\section{The Anderson--Yuval--Hamann Coulomb gas at strong longitudinal exchange}

\subsection*{Problem}

A spin-$1/2$ impurity $\mathbf S$ is coupled to a Fermi sea by an anisotropic exchange, $H=H_0+H_\perp$, with
\begin{equation}
H_0=\sum_{k\mu}\epsilon_k c^\dagger_{k\mu}c_{k\mu}+J_zS^zs^z,\qquad
H_\perp=\frac{J_\perp}{2}\left(S^+s^-+S^-s^+\right).
\label{eq:H}
\end{equation}
Here $s^z=(\psi^\dagger_\uparrow\psi_\uparrow-\psi^\dagger_\downarrow\psi_\downarrow)/2$ and $s^+=(s^-)^\dagger=\psi^\dagger_\uparrow\psi_\downarrow$, where $\psi_\mu$ annihilates an electron of spin $\mu$ at the impurity site. Positive $J_z$ is antiferromagnetic. The band is flat and symmetric about the Fermi level, with local density of states $\rho$ per spin. Imaginary time is divided by $\hbar$, so that it has the unit of inverse energy and runs round a circle of circumference $\beta=1/k_BT$.

The model has the assumed parameters $\rho=5\,\mathrm{eV}^{-1}$, $J_z=1\,\mathrm{eV}$ and $J_\perp=0.4\,\mathrm{meV}$, and an assumed short-time cutoff $\tau_c=5\,\mathrm{eV}^{-1}$. Take the phase shifts to be independent of energy. Use the long-time form of the spin-flip correlations down to the separation $\tau_c$, and exclude smaller separations (a hard core).

\begin{enumerate}
\item[(a)] Find the phase shift $\delta$ produced by $J_z$ and the charge that a spin flip injects into each spin channel.
\item[(b)] Expand the partition function in $J_\perp$ and write it as a gas of charges. Find its interaction strength and fugacity.
\item[(c)] Derive the scaling equations. Find the energy scale $\Delta_r$ of the spin flips, and follow the flow at zero temperature until the dimensionless flip amplitude reaches $y_1=0.3$.
\item[(d)] Locate the phase transition and find the equivalent Ising chain.
\item[(e)] Give upper and lower bounds on the contribution of the spin flips to the free energy at $T=10\,\mathrm K$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Phase shift and injected charge.}
$H_0$ conserves $S^z$. For fixed $S^z$, electrons with spin parallel to the impurity see the local potential $V=+J_z/4$, and antiparallel electrons see $V=-J_z/4$. The free local Green function at the Fermi level is $-i\pi\rho$, so the $t$ matrix is $t=V/(1+i\pi\rho V)$. The phase shift $\eta$ follows from
\begin{equation}
e^{2i\eta}=1-2\pi i\rho t=\frac{1-i\pi\rho V}{1+i\pi\rho V},
\end{equation}
which gives $\tan\eta=-\pi\rho V$. Antiparallel electrons therefore have $\eta=+\delta$ and parallel electrons $\eta=-\delta$, where
\begin{equation}
\tan\delta=\frac{\pi\rho J_z}{4}.
\label{eq:delta}
\end{equation}
The data give $\rho J_z=5$ and $\delta=1.32\,\mathrm{rad}$, which is the fraction $0.841$ of $\pi/2$.

The term $S^-s^+$ turns the impurity from up to down and adds one electron to the up channel. At the same instant the phase shift of that channel changes from $-\delta$ to $+\delta$. By the Friedel sum rule, the charge held near the impurity in that channel rises by $2\delta/\pi$. The remainder,
\begin{equation}
n=1-\frac{2\delta}{\pi}=0.159,
\label{eq:n}
\end{equation}
goes into long-wavelength excitations of the Fermi sea. The down channel receives $-n$, and the reverse flip reverses both signs.

\paragraph{(b) The Coulomb gas.}
We use the Nozi\`eres--De Dominicis solution in bosonised form. For energy-independent phase shifts and at long times, an event that injects the charge $n_j$ into a channel acts as $e^{in_j\phi}$, where $\phi$ is the free boson field of that channel. For events of total charge zero, the Gaussian average is
\begin{equation}
\Bigl\langle\prod_je^{in_j\phi(\tau_j)}\Bigr\rangle
=\exp\Bigl[\sum_{i<j}n_in_jL(\tau_j-\tau_i)\Bigr],
\label{eq:gauss}
\end{equation}
with
\begin{equation}
L(\tau)=\ln\frac{|X(\tau)|}{\tau_c},\qquad
X(\tau)=\frac{\beta}{\pi}\sin\frac{\pi\tau}{\beta}.
\end{equation}
For $|\tau|\ll\beta$, $X(\tau)$ reduces to $\tau$. We normalise the electronic part of a flip as $(\rho/\tau_c)\,e^{\pm in(\phi_\uparrow-\phi_\downarrow)}$. At $\delta=0$ this reproduces the free correlator $\langle s^-(\tau)s^+(0)\rangle=\rho^2/X(\tau)^2$. At the given $\delta$ the normalisation is part of the definition of the assumed $\tau_c$.

Now expand $Z=\mathrm{Tr}\,e^{-\beta H}$ in $H_\perp$. A spin $1/2$ cannot be raised twice in succession, and the trace returns it to its initial state. A nonvanishing term thus has an even number $2N$ of flips, alternating in direction. Give the flip at $\tau_i$ the charge $q_i=+1$ if it raises $S^z$ and $q_i=-1$ if it lowers it, so that $q_iq_j=(-1)^{i+j}$.

The minus signs of the expansion cancel in even order, and so do the fermionic (Klein) factors of successive opposite flips. The two orientations of the impurity have equal energy under $H_0$, so the intervals between flips carry no further weight. Each flip contributes $J_\perp\rho/2\tau_c$, and each of the two channels contributes a factor \eqref{eq:gauss} with $n_in_j=n^2q_iq_j$. With $Z_0=\mathrm{Tr}\,e^{-\beta H_0}$, which includes both initial orientations, we obtain $Z/Z_0=\sum_{N\ge0}z_N$, where $z_0=1$ and
\begin{equation}
z_N=\Bigl(\frac y2\Bigr)^{2N}
\int\limits_{0<\tau_1<\dots<\tau_{2N}<\beta}\prod_{i=1}^{2N}\frac{d\tau_i}{\tau_c}\,
\exp\Bigl[2\alpha\sum_{i<j}q_iq_jL(\tau_j-\tau_i)\Bigr].
\label{eq:gas}
\end{equation}
The hard core keeps the flips at least $\tau_c$ apart on the circle. Equation~\eqref{eq:gas} describes alternating charges of fugacity $y/2$, in which an opposite pair at separation $\tau\ll\beta$ has the action $2\alpha\ln(\tau/\tau_c)$. The bare values of the two parameters are
\begin{equation}
\alpha_0=\Bigl(1-\frac{2\delta}{\pi}\Bigr)^2=0.0252,\qquad
y_0=\rho J_\perp=0.00200,
\label{eq:bare}
\end{equation}
and the bare fugacity is $0.00100$.

For $\rho J_z\to\infty$, Eq.~\eqref{eq:delta} gives $\alpha_0\simeq64/[\pi^4(\rho J_z)^2]$: the charges cease to interact as $\delta\to\pi/2$. At $\alpha=0$ and without the core, the ordered integral is $\beta^{2N}/(2N)!$ times $\tau_c^{-2N}$, and
\begin{equation}
\frac{Z}{Z_0}=\cosh\frac{\beta\Delta}{2},\qquad
\Delta=\frac{y_0}{\tau_c}=0.400\,\mathrm{meV}.
\label{eq:cosh}
\end{equation}
In this limit the impurity is a two-level system with splitting $\Delta$.

\paragraph{(c) Scaling.}
Raise the cutoff from $\tau_c$ to $\tau_ce^{dl}$ while keeping $Z$ fixed. We take $\tau_c\ll\beta$ and a dilute gas, $y\ll1$, and keep the lowest order in $y$ in each equation. There are two effects.

First, neutrality implies $\sum_{i<j}q_iq_j=-N$. The explicit dependence of $z_N$ on $y$ and $\tau_c$ is therefore $(y\tau_c^{\alpha-1})^{2N}$. It is unchanged if $y$ is multiplied by $e^{(1-\alpha)dl}$.

Second, neighbouring flips with separation between $\tau_c$ and $\tau_c(1+dl)$ must be integrated out. Let $\sigma(t)=2S^z(t)$ be the spin history set by the remaining charges, and let $\Phi(t)=\sum_iq_iL(t-\tau_i)$ be their potential. Alternation forces a close pair centred at $t$ to have the charge $-\sigma(t)$ at $t-\tau_c/2$ and $+\sigma(t)$ at $t+\tau_c/2$. Its interaction with the other charges gives the factor
\begin{equation}
e^{2\alpha\sigma(t)[\Phi(t+\tau_c/2)-\Phi(t-\tau_c/2)]}
\simeq1+2\alpha\tau_c\,\sigma(t)\Phi'(t).
\end{equation}
The pair's own interaction is $L(\tau_c)=0$. Summing over the absence or presence of such a pair multiplies the weight of the remaining charges by
\begin{equation}
1+\frac{y^2}{4}\,dl\int\frac{dt}{\tau_c}\left[1+2\alpha\tau_c\,\sigma(t)\Phi'(t)\right].
\label{eq:pair}
\end{equation}
The first term in the bracket shifts the free energy by a constant. In the second, $\sigma=q_k=-q_{k+1}$ between $\tau_k$ and $\tau_{k+1}$, so this interval contributes $-q_k\Phi(\tau_k)-q_{k+1}\Phi(\tau_{k+1})$ to $\int\sigma\Phi'\,dt$. Adding all intervals gives
\begin{equation}
\int\sigma\Phi'\,dt=-2\sum_kq_k\Phi(\tau_k)=-4\sum_{i<j}q_iq_jL(\tau_j-\tau_i).
\end{equation}
We have dropped the contributions from within a distance of order $\tau_c$ of each charge. They give a constant of order $y^2dl$ per charge, and so change $y$ at order $y^3$. On exponentiating \eqref{eq:pair}, the coefficient $2\alpha$ in \eqref{eq:gas} becomes $2\alpha-2\alpha y^2dl$. The two effects together give
\begin{equation}
\frac{dy}{dl}=(1-\alpha)\,y,\qquad
\frac{d\alpha}{dl}=-\alpha y^2.
\label{eq:flow}
\end{equation}
Differentiation shows that these equations conserve
\begin{equation}
C=y^2-2(\alpha-1-\ln\alpha).
\label{eq:C}
\end{equation}

If $\alpha$ is held at $\alpha_0$, then $y=y_0e^{(1-\alpha_0)l}$. We define $\Delta_r$ as the cutoff energy $e^{-l}/\tau_c$ at which this expression extrapolates to unity:
\begin{equation}
\Delta_r=\frac{y_0^{1/(1-\alpha_0)}}{\tau_c}
=\Delta\,y_0^{\alpha_0/(1-\alpha_0)}=0.341\,\mathrm{meV}.
\label{eq:Dr}
\end{equation}
Thus $\Delta_r/k_B=3.95\,\mathrm K$. The interaction between the charges lowers the scale to $0.852$ times the bare splitting.

To include the change of $\alpha$, solve \eqref{eq:C} on the branch $\alpha<1$. With $W$ the principal branch of the Lambert function,
\begin{equation}
\alpha(y)=-W\!\left(-\alpha_0e^{-\alpha_0-(y^2-y_0^2)/2}\right),\qquad
l_1=\int_{y_0}^{y_1}\frac{dy}{y\,[1-\alpha(y)]}.
\label{eq:l1}
\end{equation}
At $y_1=0.3$ we find $\alpha(y_1)=0.0241$ and $l_1=5.140$. The cutoff energy there is $e^{-l_1}/\tau_c=1.172\,\mathrm{meV}$. It exceeds the value $\Delta_ry_1^{-1/(1-\alpha_0)}$ obtained at fixed $\alpha$ by $0.060$ per cent.

\paragraph{(d) The transition and the Ising chain.}
Equations~\eqref{eq:flow} have a line of fixed points $y=0$, stable for $\alpha>1$ and unstable for $\alpha<1$. With $x=1-\alpha$ and $|x|\ll1$ they reduce to the Kosterlitz--Thouless equations
\begin{equation}
\frac{dy}{dl}=xy,\qquad\frac{dx}{dl}=y^2.
\end{equation}
For weak exchange, \eqref{eq:delta} and \eqref{eq:bare} give $x\simeq\rho J_z$.

The function $\alpha-1-\ln\alpha$ is nonnegative and vanishes at $\alpha=1$. A trajectory that starts at $\alpha>1$ with $C<0$ therefore ends on the stable part of the fixed line, where the flips scale away. If $C>0$, then $y^2\ge C$, so $\alpha$ falls through unity and $y$ then grows. The transition lies at
\begin{equation}
y^2=2(\alpha_c-1-\ln\alpha_c),\qquad\alpha_c>1.
\label{eq:sep}
\end{equation}
For the given $y_0$ this yields $\alpha_c=1.0020$. Inverting \eqref{eq:bare} and \eqref{eq:delta} gives the ferromagnetic coupling $J_z=-0.400\,\mathrm{meV}$, close to $-J_\perp$. The model of the problem has $\alpha_0<1$ and lies on the side where the flips proliferate.

Next place Ising spins $\sigma_m=\pm1$ at spacing $\tau_c$ along the time axis, with $\beta\to\infty$. Give them the weight $e^{-\mathcal E}$, where
\begin{equation}
\mathcal E=\sum_{m<m'}K_{m'-m}(1-\sigma_m\sigma_{m'}),\qquad
K_r=\frac{\alpha}{2r^2}+K_0\,\delta_{r,1}.
\label{eq:ising}
\end{equation}
A reversed domain of $R$ sites breaks $2\min(r,R)$ bonds of range $r$, each at the cost $2K_r$. Its total cost is $4K_0+2\alpha U(R)$, with
\begin{equation}
U(R)=\sum_{r=1}^\infty\frac{\min(r,R)}{r^2}\simeq\ln R+1+\gamma\qquad(R\gg1),
\end{equation}
where $\gamma$ is Euler's constant. Since $U(0)=0$ and $U(R+1)-2U(R)+U(R-1)=-1/R^2$, two summations by parts turn \eqref{eq:ising}, for $2N$ domain walls at positions $R_i$, into
\begin{equation}
\mathcal E=4NK_0-2\alpha\sum_{i<j}q_iq_jU(R_j-R_i).
\end{equation}
For widely separated walls, $e^{-\mathcal E}$ is the weight in \eqref{eq:gas}, with
\begin{equation}
\frac y2=e^{-2K_0-\alpha(1+\gamma)}.
\end{equation}
In the dilute limit the inverse-square Ising chain thus has the same flow and the same Kosterlitz--Thouless transition. The data correspond to $K_0=3.43$ and a long-range coefficient $\alpha_0/2=0.0126$, below the critical coefficient, which tends to $1/2$ as $y\to0$.

\paragraph{(e) Free energy.}
We return to the bare parameters and to finite $\beta$. Let $f(\tau)=|\tau_c/X(\tau)|^{2\alpha_0}$ outside the core and $f=0$ inside it. Because $f(\beta-\tau)=f(\tau)$, the one-pair term is
\begin{equation}
z_1=\frac{y_0^2}{4\tau_c^2}\int_0^\beta(\beta-\tau)f(\tau)\,d\tau
=\frac{y_0^2\beta}{8\tau_c^2}\int_0^\beta f(\tau)\,d\tau.
\end{equation}
For $\alpha_0<1/2$ the integral converges even without the core, and Euler's beta integral gives
\begin{equation}
B=\int_0^1\Bigl(\frac{\pi}{\sin\pi u}\Bigr)^{2\alpha_0}du
=\pi^{2\alpha_0}\,\frac{\Gamma(\frac12-\alpha_0)}{\sqrt\pi\,\Gamma(1-\alpha_0)}.
\end{equation}
The core removes an interval of length $\tau_c$ at each end. Using $X(\tau)\simeq\tau$ for $\tau\le\tau_c\ll\beta$, and Eq.~\eqref{eq:Dr}, we find
\begin{equation}
z_1=\frac B8\,(\beta\Delta_r)^{2-2\alpha_0}(1-\varepsilon),\qquad
\varepsilon=\frac{2\,(\tau_c/\beta)^{1-2\alpha_0}}{(1-2\alpha_0)B}.
\label{eq:z1}
\end{equation}

The higher terms can be bounded by $z_1$. By Cauchy's determinant identity, the exponential in \eqref{eq:gas} equals
\begin{equation}
\left|\det\left[\frac{\tau_c}{X(\tau_{2a}-\tau_{2b-1})}\right]_{a,b=1}^{N}\right|^{2\alpha_0}.
\end{equation}
Expand the determinant and use $|\sum_pu_p|^{2\alpha_0}\le\sum_p|u_p|^{2\alpha_0}$, valid for $0<2\alpha_0\le1$. Each permutation pairs the even flips with the odd ones. The integrand is therefore at most the sum, over all pairings of the $2N$ times, of the product of the $N$ factors $f$. Integrated over ordered times with the prefactor of \eqref{eq:gas}, this sum gives $z_1^N/N!$, because each pairing occurs $N!$ times in $z_1^N$. Hence $0\le z_N\le z_1^N/N!$, and
\begin{equation}
1+z_1\le\frac{Z}{Z_0}\le e^{z_1}.
\end{equation}
For $\alpha_0<1/2$ the expansion thus converges at every nonzero temperature. It stays finite as $\tau_c\to0$ at fixed $\Delta_r$, where $Z/Z_0$ becomes a function of $\beta\Delta_r$ and $\alpha_0$. The flip contribution to the free energy, $F_\perp=-k_BT\ln(Z/Z_0)$, obeys
\begin{equation}
-k_BT\,z_1\le F_\perp\le-k_BT\ln(1+z_1).
\label{eq:bounds}
\end{equation}

At $T=10\,\mathrm K$ we have $k_BT=0.862\,\mathrm{meV}$ and $\beta\Delta_r=0.395$. With $B=1.098$ and $\varepsilon=0.0109$, Eq.~\eqref{eq:z1} gives $z_1=0.02223$, so that
\begin{equation}
-0.01916\,\mathrm{meV}\le F_\perp\le-0.01895\,\mathrm{meV}.
\end{equation}
The noninteracting gas \eqref{eq:cosh} with the same $\Delta$ gives $-k_BT\ln\cosh(\beta\Delta/2)=-0.0230\,\mathrm{meV}$, which lies below this interval. At the given phase shift the spin flips of the model therefore lower the free energy by less than they do in the two-level limit $\delta\to\pi/2$.

The plot below shows the two bounds \eqref{eq:bounds} and the two-level result against temperature, at fixed $\alpha_0=0.0252$, $\Delta=0.400\,\mathrm{meV}$ and $\tau_c=5\,\mathrm{eV}^{-1}$. Above $\Delta_r/k_B=3.95\,\mathrm K$, where $z_1$ is small, the bounds nearly coincide and the two-level curve lies below both. On further cooling they move apart, and at the lowest temperatures shown they enclose the two-level curve, so that they no longer decide which free energy is lower.

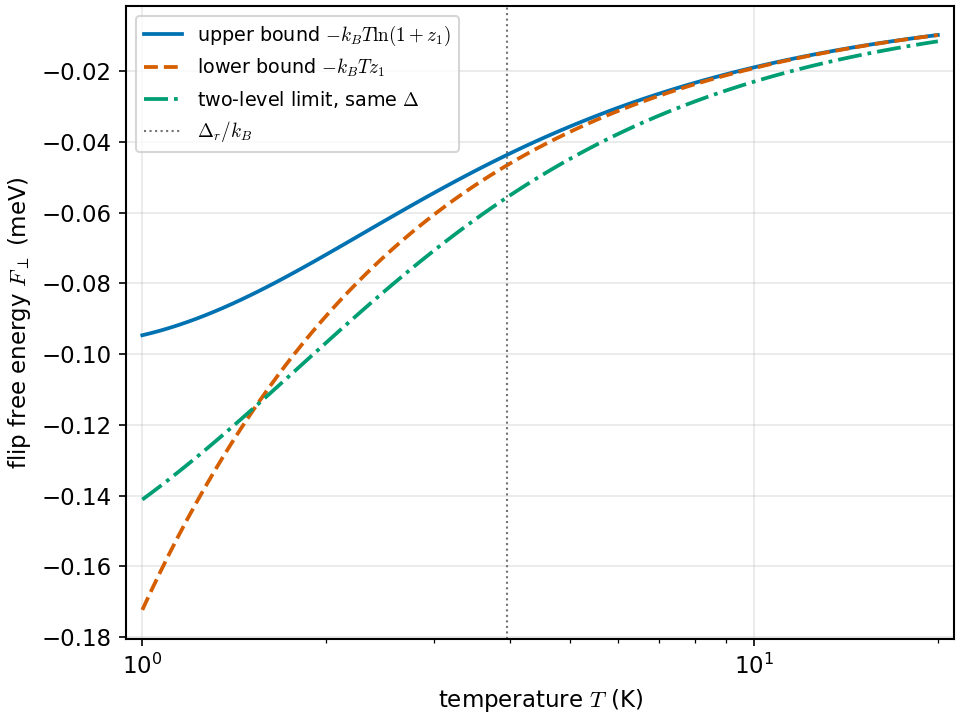

